# Gaussian mismatch with an exponential telegraph-noise tail

Dear colleague,

A pull-down transistor fails in our model when its threshold voltage rises by more than a margin $x$. Two causes add up to that rise. The first is the frozen mismatch $G$ of the FinFET, the second is the telegraph shift $T$ that appears when a trap is filled. I count both as positive when they raise the threshold, and I measure $G$ from the mean threshold with the trap empty.

The premises are these:

- $G$ is normal with mean zero and standard deviation $s>0$.
- $T\ge 0$ is exponential across the population of devices with mean $a>0$, so that $P(T>y)=e^{-y/a}$ for $y\ge 0$.
- $G$ and $T$ are independent, and the trap is filled when the cell is read.

Write $X=G+T$ for the total shift and $P(x)$ for the probability that $X>x$. Let $\varphi(v)=e^{-v^2/2}/\sqrt{2\pi}$ be the standard normal density and $\Phi(v)=\int_{-\infty}^{v}\varphi(v')\,dv'$ its cumulative distribution. The result is

$$P(x)=\Phi\!\left(-\frac{x}{s}\right)+\exp\!\left(\frac{s^2}{2a^2}-\frac{x}{a}\right)\Phi\!\left(\frac{x}{s}-\frac{s}{a}\right).\tag{1}$$

I shall call the first term $A(x)$ and the second $B(x)$. I also write

$$E(x)=\exp\!\left(\frac{s^2}{2a^2}-\frac{x}{a}\right),$$

so that $B(x)=E(x)\,\Phi(x/s-s/a)$. The tail approaches $E(x)$ once $x$ has passed $s^2/a$ by a few $s$. When $a$ is small compared with $s$, that transition width is small compared with $s^2/a$, and the onset lies at about $s^2/a$.

## First derivation: sort the devices by their mismatch

Take a device whose mismatch is $G=g$. If $g>x$, it has already failed, because $T$ cannot be negative. If $g\le x$, it fails when $T$ exceeds the remaining margin $x-g$, which has probability $e^{-(x-g)/a}$ by independence. Averaging over the mismatch gives

$$P(x)=\int_x^{\infty}\frac{e^{-g^2/2s^2}}{s\sqrt{2\pi}}\,dg+\int_{-\infty}^{x}\frac{e^{-g^2/2s^2}}{s\sqrt{2\pi}}\,e^{-(x-g)/a}\,dg .$$

The first integral is $\Phi(-x/s)$. In the second, complete the square in the exponent:

$$-\frac{g^2}{2s^2}+\frac{g}{a}=\frac{s^2}{2a^2}-\frac{(g-s^2/a)^2}{2s^2}.$$

The factor $E(x)$ then comes out of the integral, and what remains is a normal density centred at $s^2/a$:

$$B(x)=E(x)\int_{-\infty}^{x}\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(g-s^2/a)^2}{2s^2}\right]dg .$$

With $v=(g-s^2/a)/s$ the upper limit becomes $x/s-s/a$, so the integral is $\Phi(x/s-s/a)$. This is equation (1).

The integrand also tells you what a device with a given total shift looks like. Among devices with $X=x$, the density of the mismatch is proportional to the normal curve centred at $s^2/a$, cut off at $g=x$. Two cases follow:

- For $x<s^2/a$ the density is largest at the cut-off, $g=x$. The most probable composition is all mismatch and no telegraph shift.
- For $x>s^2/a$ the density is largest at $g=s^2/a$, whatever $x$ is. The most probable telegraph shift is then $x-s^2/a$, and it supplies every further millivolt.

The exponential law of $T$ therefore governs the tail beyond $s^2/a$.

## Second derivation: transform, split and invert

This route never sorts the devices. It starts from the two-sided Laplace transform of the tail probability,

$$\hat P(t)=\int_{-\infty}^{\infty}e^{tx}P(x)\,dx,\qquad 0<\operatorname{Re}t<\frac1a .$$

Since $P(x)$ is the mean of a step that equals 1 for $x<X$ and 0 otherwise, I may exchange the mean and the integral. The exchange is allowed because the integral of the absolute value is $\langle e^{cX}\rangle/c$ with $c=\operatorname{Re}t$, which is finite in this strip. For each $X$ the inner integral is $\int_{-\infty}^{X}e^{tx}dx=e^{tX}/t$. Independence turns the mean into a product, with the factors

$$\langle e^{tG}\rangle=e^{s^2t^2/2},\qquad \langle e^{tT}\rangle=\int_0^\infty\frac{e^{-y/a}}{a}\,e^{ty}\,dy=\frac{1}{1-at}.$$

Hence

$$\hat P(t)=\frac{e^{s^2t^2/2}}{t(1-at)} .$$

On a vertical line $t=c+i\omega$ this is the Fourier transform of $e^{cx}P(x)$. That function is continuous and integrable, and its transform is integrable too, so Fourier inversion gives

$$P(x)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{e^{s^2t^2/2-xt}}{t(1-at)}\,dt,\qquad 0<c<\frac1a .\tag{2}$$

Now split the denominator:

$$\frac{1}{t(1-at)}=\frac1t+\frac{1}{1/a-t}.$$

Both pieces reduce to one integral,

$$J(y)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{e^{s^2t^2/2-yt}}{t}\,dt,\qquad c>0 .$$

To evaluate it, differentiate with respect to $y$. The factor $1/t$ cancels, the integrand has no pole left, and the line can be moved to $t=i\omega$:

$$\frac{dJ}{dy}=-\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{-s^2\omega^2/2-iy\omega}\,d\omega=-\frac{e^{-y^2/2s^2}}{s\sqrt{2\pi}} .$$

On the original line $|J(y)|$ is at most a constant times $e^{-cy}$, so $J\to0$ as $y\to\infty$. Integrating back from infinity gives $J(y)=\Phi(-y/s)$.

The piece with $1/t$ in equation (2) is $J(x)=\Phi(-x/s)$. In the other piece put $t=1/a-w$. The exponent becomes

$$\frac{s^2t^2}{2}-xt=\frac{s^2}{2a^2}-\frac{x}{a}+\frac{s^2w^2}{2}+\left(x-\frac{s^2}{a}\right)w ,$$

and the denominator $1/a-t$ becomes $w$. The line for $w$ has real part $1/a-c>0$. The sign in $dt=-dw$ cancels the reversal of direction, so $w$ again runs upwards. The piece is therefore

$$E(x)\,J\!\left(\frac{s^2}{a}-x\right)=E(x)\,\Phi\!\left(\frac{x}{s}-\frac{s}{a}\right),$$

and the sum of the two pieces is equation (1).

The onset of the exponential has its own meaning here. The exponent $s^2t^2/2-xt$ is stationary at $t=x/s^2$, while the telegraph noise puts a pole at $t=1/a$. Draw the line of integration through the stationary point. For $x<s^2/a$ it lies to the left of the pole. For $x>s^2/a$ it lies to the right, and moving it there crosses the pole. The residue of the integrand at the pole is $-E(x)$, so the crossing contributes $+E(x)$:

$$P(x)=E(x)+\frac{1}{2\pi i}\int_{\operatorname{Re}t=x/s^2}\frac{e^{s^2t^2/2-xt}}{t(1-at)}\,dt,\qquad x>\frac{s^2}{a}.$$

The stationary point meets the pole at the same $x=s^2/a$ at which the first route found the change of composition.

## What each route assumes

Both routes use the additive shift, the independence of $G$ and $T$, the normal law of $G$ and the exponential law of $T$. They use them in different ways.

**The first route** needs the density of $G$ and the tail probability of $T$. Of the law of $T$, the term $\Phi(-x/s)$ uses only $T\ge0$. If you measure another law for a non-negative $T$, replace $e^{-(x-g)/a}$ in the second integral by the measured $P(T>x-g)$. The integral still converges, since that probability is at most 1. The completed square is the step that needs the exponential.

**The second route** needs $\langle e^{tX}\rangle$ to be finite in a strip to the right of $\operatorname{Re}t=0$. The exponential law supplies a strip of width $1/a$. A noise density that falls as a power of the shift supplies none, and the route as written does not apply to it. The Gaussian factor, with $s>0$, makes each of the two split integrals converge absolutely. Independence enters as the product of two means.

The premise that the trap is filled can be relaxed in either route. Let it be filled with probability $\theta$, independently of $G$ and of the amplitude, and let $T=0$ otherwise. The failure probability is then the weighted mean

$$(1-\theta)A(x)+\theta\,[A(x)+B(x)]=A(x)+\theta B(x).$$

The occupancy multiplies the second term and leaves the first unchanged. Below I keep $\theta=1$.

## How sharply the exponential sets in

Set $z=x/s$, $r=s/a$ and $u=z-r$. Since $u^2=z^2-2x/a+s^2/a^2$, the exponential can be written $E=\varphi(z)/\varphi(u)$. Define also

$$M(v)=\frac{\Phi(-v)}{\varphi(v)}=\int_0^\infty e^{-vy-y^2/2}\,dy ,$$

which decreases as $v$ grows. Dividing equation (1) by $E$ gives

$$\frac{P}{E}=\Phi(u)+\varphi(u)M(z).$$

The second term is positive. Because $z>u$, it is also smaller than $\varphi(u)M(u)=\Phi(-u)$. Hence, for all $x$,

$$\Phi\!\left(\frac{x}{s}-\frac{s}{a}\right)<\frac{P(x)}{E(x)}<1 .\tag{3}$$

At $x=s^2/a$ the true probability is thus between half of $E$ and $E$. At $k$ standard deviations beyond that point, the relative deficit is below $\Phi(-k)$.

The local slope on a logarithmic plot follows from equation (1). In the derivative, the two terms that come from differentiating $\Phi$ cancel, because $E\varphi(u)=\varphi(z)$. What is left is $P'=-B/a$, so

$$-a\,\frac{d\ln P}{dx}=\frac{B}{A+B},\qquad \frac{A}{B}=\frac{M(z)}{M(r-z)} .$$

As $x$ grows, $M(z)$ falls and $M(r-z)$ rises. The scaled slope therefore climbs steadily towards 1, its value for a pure exponential. It passes one half at $z=r/2$, that is at $x=s^2/(2a)$, where the two terms of equation (1) are equal. Equality of the terms thus comes at half the onset value, while the slope is still changing.

## Numbers for a model pull-down

Take a model FinFET with an assumed mismatch spread $s$ = 20 mV and an assumed mean telegraph amplitude $a$ = 4 mV. The ratio $s/a$ is 5, and $s^2/a$ is 100 mV. Equation (1) gives:

| Position | $x$ (mV) | $A$ | $B$ | $P$ | scaled slope |
|---|---|---|---|---|---|
| $s^2/(2a)$ | 50 | 0.00621 | 0.00621 | 0.0124 | 0.500 |
| $s^2/a$ | 100 | 2.87 × 10⁻⁷ | 1.86 × 10⁻⁶ | 2.15 × 10⁻⁶ | 0.867 |
| $s^2/a+s$ | 120 | 9.87 × 10⁻¹⁰ | 2.11 × 10⁻⁸ | 2.21 × 10⁻⁸ | 0.955 |
| $s^2/a+2s$ | 140 | 1.28 × 10⁻¹² | 1.65 × 10⁻¹⁰ | 1.67 × 10⁻¹⁰ | 0.992 |

A small amplitude barely changes the total variance, yet it changes the tail. The variance of $X$ is $s^2+a^2$, which gives a standard deviation of 20.4 mV, and the mean of $X$ is $a$. A normal law with that mean and variance predicts

$$P_{\rm n}(x)=\Phi\!\left(-\frac{x-a}{\sqrt{s^2+a^2}}\right).$$

In the last row of the table this is 1.30 × 10⁻¹¹. The probability from equation (1) is larger by a factor of 12.8.

The failure probability $P(x)$ is plotted on a logarithmic scale against the margin $x$, together with the exponential $E(x)$ and the normal law $P_{\rm n}(x)$, for $s$ = 20 mV and $a$ = 4 mV. It starts close to the normal law, then leaves it and approaches the straight line of $E(x)$ from below. Beyond the marked onset $s^2/a$ the normal law falls further and further short.

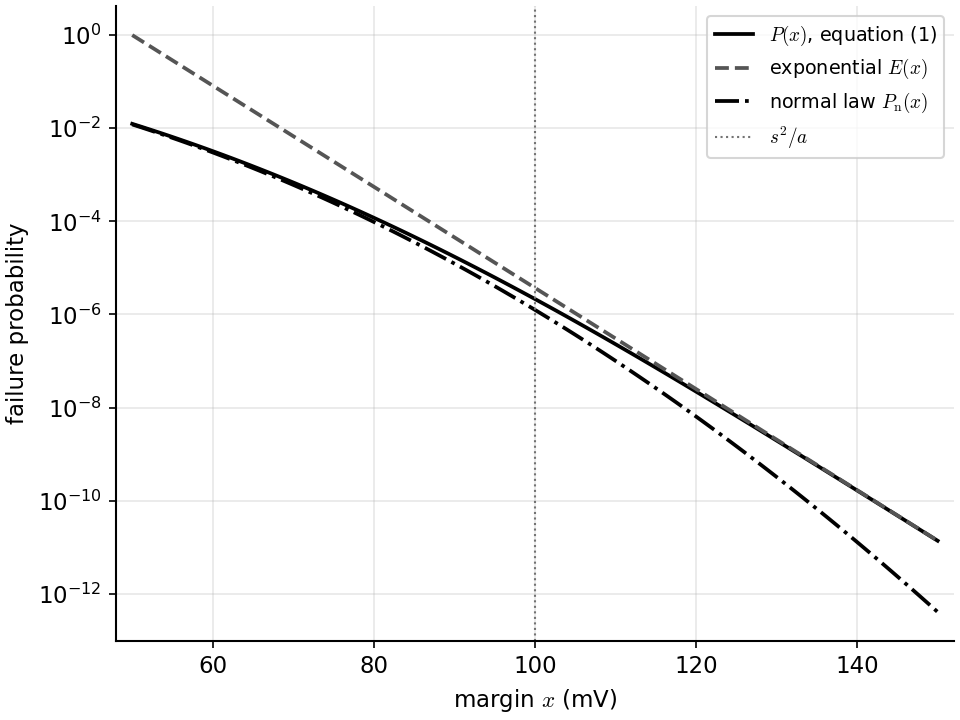

For design you want the margin $x_p$ at which $P(x_p)=p$. Setting $E(x)=p$ gives the estimate

$$x_E=\frac{s^2}{2a}+a\ln\frac1p .$$

By inequality (3), $P<E$, so $x_p<x_E$ and the estimate errs on the safe side. The other half of (3) limits the excess:

$$x_E-x_p<a\ln\frac{1}{\Phi(x_p/s-s/a)} .$$

For a target of $p$ = 10⁻⁹ the estimate is 132.89 mV, and the root of equation (1) is 132.75 mV. In this model the short formula exceeds the required margin by 0.14 mV.